# Finding an ion's nuclear charge from a free electron's energy curve

An ion has a single electron and a nucleus of charge $Z$. The drawing doesn't state $Z$, but the curves contain it.

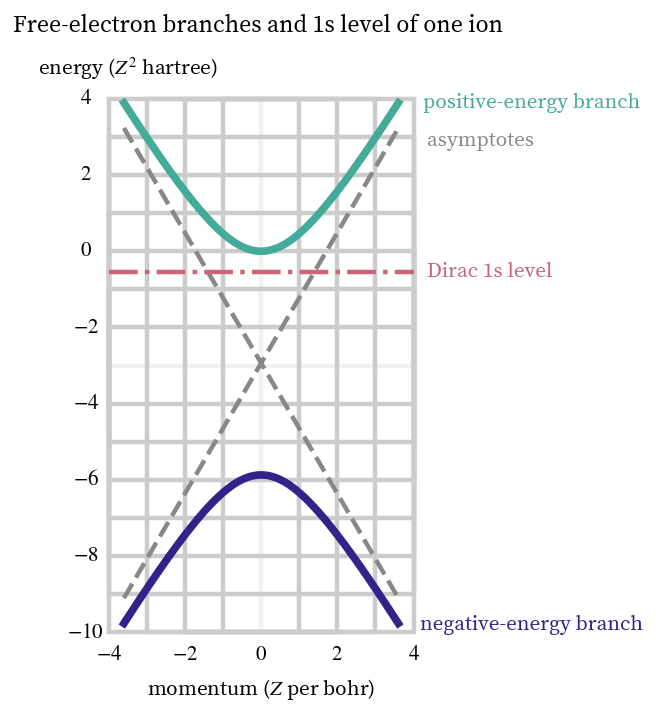

**Step 1: two branches.** Relativity links the total energy of a free electron to its momentum:

$$E_{\text{total}}^2=(\text{momentum}\times c)^2+(mc^2)^2 .$$

A square has two roots, one positive and one negative. Dirac's equation for the electron keeps both, hence the teal and dark blue curves.

**Step 2: how the ion gets in.** A free electron knows nothing about a nucleus. Here $Z$ enters through the axes, which measure momentum in units of $Z$ and energy in units of $Z^2$. In atomic units $m=1$ and $c\approx137$, so only the ratio $k=137/Z$ remains. With energy $E$ counted from the rest energy, and momentum $p$,

$$E=-k^2\pm\sqrt{k^2p^2+k^4}.$$

**Step 3: where the shape reveals $k$.** For small $p$, the teal curve follows $E\approx p^2/2$, the ordinary kinetic energy. There is no $k$ in it, so the very bottom of the bowl would look the same for every ion. The information lies higher up, where the bowl straightens towards the dashed lines.

Follow the teal curve to $p=3$. The ordinary formula would give 4.5, but the curve passes close to $E=3$. Solving the equation of step 2 for $k^2$ gives

$$k^2=\frac{E^2}{p^2-2E}\approx\frac{9}{9-6}=3,$$

so $k\approx1.7$ and $Z$ is roughly 80. The denominator is a small difference, however: reading $E$ wrongly by 0.1 shifts $Z$ by about 5.

**Step 4: a sharper reading.** At $p=0$ the two branches are $2k^2$ apart. Read the height of the dark blue summit and call its depth below zero $G$. Then

$$Z=\frac{137}{\sqrt{G/2}} .$$

An error of 0.1 in $G$ now shifts $Z$ by less than 1. The dashed lines offer a check: the rising one, $E=-k^2+kp$, cuts zero energy exactly at $p=k$. All three readings point to $Z\approx80$, which is mercury stripped of all electrons but one.

**Step 5: test it on the bound electron.** The red line is the lowest level of the electron when the nucleus does hold it. It is flat because it marks an energy only; a bound electron has no single momentum. Without relativity it would lie at $-0.5$ for every $Z$. For a point-like nucleus, Dirac's equation gives

$$E_{1s}=-k^2\left(1-\sqrt{1-1/k^2}\right),$$

which is about $-0.55$ for $Z=80$. Compare that with the height of the red line: a charge found from free motion also places the bound level.